# Bowing onset when passivation runs short: office hours

**Student:** I have a capacitor hole 40 nm wide and I want the depth at which its wall starts to bow. I get a negative number.

**Lecturer:** Then we treat your attempt as wrong from the outset, and look for the line that breaks. State the model first.

**Student:** The hole is a straight circular cylinder of diameter $d$. Depth $z$ runs downward from the mouth at $z=0$ to the bottom at $z=H$. There is no wall above the mouth.

- The passivating flux onto the wall is $P(z)=P_0e^{-z/l}$, in deposited units per wall area and time, with $l=$ 200 nm.
- Each ion that hits the wall can remove $Y=$ 2 deposited units.
- The ion flux through the mouth, per horizontal area, is $G$. It is uniform across the mouth.
- Ions fly straight and stop at their first impact. Their two transverse slopes are independent Gaussians of mean zero and rms value $s$. At small angles a slope equals the angle in radians.

**Lecturer:** And bowing?

**Student:** The wall is protected where supply at least matches the removal capacity. Where supply falls short, no film survives and ions etch the wall sideways. The onset is the upper end of the unprotected wall.

**Lecturer:** Good. Which numbers did you assume?

**Student:** An rms slope $s=$ 0.02, a flux ratio $P_0/G=$ 0.01 and a hole depth $H=$ 400 nm. All three are assumed model parameters.

## The wrong attempt

**Lecturer:** Read it out. Everything under this heading belongs to an attempt with a wrong answer.

**Student:** The ion flux onto the wall near the mouth is

$$W_0=\frac{Gs}{\sqrt{2\pi}}. \tag{W1}$$

Supply equals removal capacity at a depth $z_*$ given by

$$P_0e^{-z_*/l}=YW_0. \tag{W2}$$

Taking the logarithm gives

$$z_*=l\ln r,\qquad r=\frac{\sqrt{2\pi}\,P_0}{YGs}. \tag{W3}$$

Therefore bowing starts at

$$z_{\text{bow}}=z_*. \tag{W4}$$

My numbers give $r=$ 0.627, so **the wrong answer is an onset depth of −93.5 nm**.

## The symptom

**Lecturer:** How much of the wall is unprotected, by your answer?

**Student:** Everything from the onset to the bottom, so $H-z_{\text{bow}}=$ 493 nm.

**Lecturer:** The wall is 400 nm long.

**Student:** So I have more unprotected wall than wall. But perhaps the minus sign just means that bowing starts early.

**Lecturer:** Test that reading. Double $l$ and leave the rest alone. The passivating flux then rises at every depth below the mouth. What does your onset do?

**Student:** It goes to −187 nm. That is higher up, so by my reading better passivation makes bowing start earlier.

**Lecturer:** That is the second symptom. The model says that a larger supply cannot enlarge the unprotected region.

## The faulty line

**Student:** Then the wall flux in W1 must be off. I took it from a flat trench, and this is a round hole.

**Lecturer:** Let us derive it for the round hole. Pick a wall point at depth $z$. Let $u$ be the slope toward the wall there, and $v$ the slope along the wall's horizontal tangent. What flux does a group of ions with slope $u$ bring to the wall?

**Student:** Its horizontal flux component is $u$ times its vertical one. So I weight the slope distribution with $u$.

**Lecturer:** And which slopes can reach the point?

**Student:** Tracing back to the mouth, the ion entered a distance $zu$ inward from the wall and $zv$ sideways. That entry point must lie in the disc of diameter $d$:

$$\left(\frac d2-zu\right)^2+z^2v^2\le\frac{d^2}{4}
\quad\Longrightarrow\quad z(u^2+v^2)\le ud .$$

**Lecturer:** The cylinder is convex, so the straight path from there to the wall point is unobstructed. Now set $u=st\cos\varphi$ and $v=st\sin\varphi$.

**Student:** The condition becomes $t\le a\cos\varphi$ with $a=d/(zs)$, and the wall flux is

$$W(z)=\frac{Gs}{\sqrt{2\pi}}\,F(a),$$

$$F(a)=\frac1{\sqrt{2\pi}}\int_{-\pi/2}^{\pi/2}\cos\varphi\int_0^{a\cos\varphi}t^2e^{-t^2/2}\,dt\,d\varphi .$$

**Lecturer:** Take $z\ll d/s$, which means $a\to\infty$.

**Student:** The inner integral tends to $\sqrt{\pi/2}$ and the cosine integrates to 2. So $F\to1$, and W1 stands for the round hole too.

**Lecturer:** W2 then states where the two fluxes would balance, and W3 solves it correctly. What does W4 add?

**Student:** It says that the balance point is the onset.

**Lecturer:** That is the faulty line. W2 has a solution $z_*$ for any positive $r$, because the exponential takes every positive value when $z$ runs over all real numbers. Your wall occupies $0\le z\le H$. A solution outside that interval marks no point of the wall.

**Student:** Could I keep the size and drop the sign? Then bowing would start 93.5 nm below the mouth.

**Lecturer:** Compute supply over removal capacity at that depth, with the wall flux $W_0$.

**Student:** It is $re^{-|z_*|/l}$. For $r<1$ we have $|z_*|/l=-\ln r$, so the ratio is $r^2=$ 0.393. At the mouth it was $r=$ 0.627. The wall is even less protected there, so dropping the sign fails as well.

## The mended derivation

**Lecturer:** Start again from the definition, with an inequality in place of the equation.

**Student:** For $z\ll d/s$ the wall is unprotected where

$$P_0e^{-z/l}<\frac{YGs}{\sqrt{2\pi}},\qquad z\ge0 .$$

Dividing by the right-hand side gives $re^{-z/l}<1$, which is $z>l\ln r$.

**Lecturer:** Now keep both conditions, $z>l\ln r$ and $z\ge0$.

**Student:** If $r>1$, the first condition is the stricter one. The wall is protected down to $l\ln r$ and unprotected below. If $r<1$, each $z\ge0$ satisfies the first condition, so the unprotected region begins at the mouth. If $r=1$, the fluxes balance at the mouth and supply falls short just below it, so the onset is again zero. Together:

$$\boxed{z_{\text{bow}}=\max\!\left(0,\;l\ln\frac{\sqrt{2\pi}\,P_0}{YGs}\right)}$$

**Lecturer:** State the premises with it.

**Student:** Straight ion paths, Gaussian slopes of rms value $s$, an exponentially decaying supply, a fixed yield $Y$, and $z_{\text{bow}}\ll d/s$. A positive result must also be smaller than $H$, or the hole ends before the onset is reached.

**Lecturer:** And your hole?

**Student:** Here $r<1$, so **the correct onset depth is 0**: the wall is unprotected from the mouth.

**Student:** But I object to one thing. You used the limit $z\ll d/s$, and I claim bare wall all the way down to $H$. Deeper in the hole fewer ions reach the wall. Could protection return?

**Lecturer:** Use $F$. Its integrand is nonnegative, and its range shrinks as $z$ grows. What follows?

**Student:** $F$ cannot increase with depth, so its smallest value on the wall is the one at the bottom. There $a=$ 5 and $F=$ 0.936.

**Lecturer:** Compare that with $r$.

**Student:** Protection at depth $z$ requires $re^{-z/l}\ge F$. But $re^{-z/l}\le r=$ 0.627, which is below the smallest $F$. So no part of this wall is protected, and the unprotected length is $H=$ 400 nm.

## The size of the error

**Lecturer:** Now compare the two answers.

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Onset depth (nm) | −93.5 | 0 |
| Unprotected wall length (nm) | 493 | 400 |

**Student:** The onset is misplaced by 93.5 nm, which is 2.34 hole widths. The unprotected length is too large by 23.4 percent.

**Lecturer:** In general the misplacement is $l\ln(1/r)$ for $r<1$. It grows without bound as $P_0$ goes to zero, while the correct onset stays at the mouth.

The plot below shows the balance point $z_*$ and the onset $z_{\text{bow}}$, both in the limit $z\ll d/s$, against $P_0/G$ for fixed $s=$ 0.02, $Y=$ 2 and $l=$ 200 nm. Above the threshold $r=1$, at $P_0/G=$ 0.0160, the two curves coincide. Below it the balance point moves to negative depths, where there is no wall, and the gap between the curves is your error.

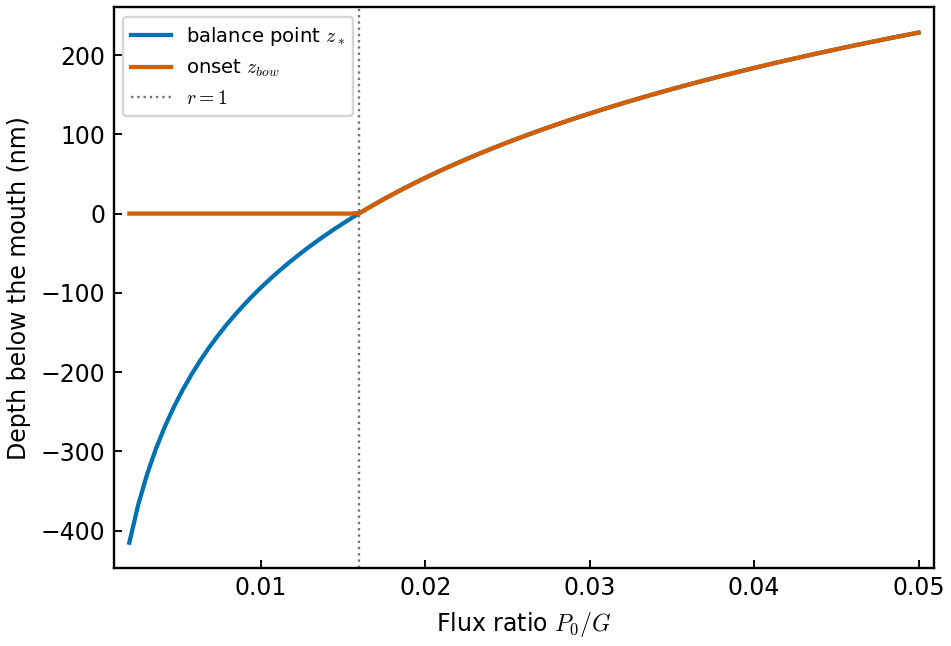

**Student:** So is $z_*$ worthless when it is negative?

**Lecturer:** As a depth, yes. But its logarithm still measures a shortage. By what factor must $P_0$ rise to bring the mouth into balance?

**Student:** $r$ is proportional to $P_0$, so the factor is $1/r=e^{|z_*|/l}=$ 1.60. Or I could keep $P_0$ and narrow the ion angles. Setting $r=1$ gives

$$s_c=\frac{\sqrt{2\pi}\,P_0}{YG},$$

which is 12.5 mrad here, against the assumed 20 mrad.

**Lecturer:** Vary the assumed flux ratio across the threshold, with $s$, $Y$ and $l$ fixed.

**Student:** I get this:

| Assumed $P_0/G$ | $r$ | Balance point $l\ln r$ (nm) | Onset depth (nm) |
|---:|---:|---:|---:|
| 0.005 | 0.313 | −232 | 0 |
| 0.01 | 0.627 | −93.5 | 0 |
| 0.02 | 1.25 | 45.2 | 45.2 |
| 0.05 | 3.13 | 228 | 228 |

**Lecturer:** Check the depth premise on the last row.

**Student:** The scale $d/s$ is 2000 nm, so $z_{\text{bow}}s/d=$ 0.114. At that depth the round-hole integral gives $F=$ 0.980, where the limit uses 1.

**Lecturer:** Which way does that difference move the onset?

**Student:** The wall receives fewer ions than the limit assumes, so at the computed depth supply still exceeds removal capacity. The balance with the full $F$ lies somewhat deeper.

**Lecturer:** And in the first two rows?

**Student:** The onset is at the mouth, where $zs/d=0$ and $F$ has its limiting value 1. So the zero does not depend on the correction. I check the sign of $\ln r$ first, and then I assign a depth.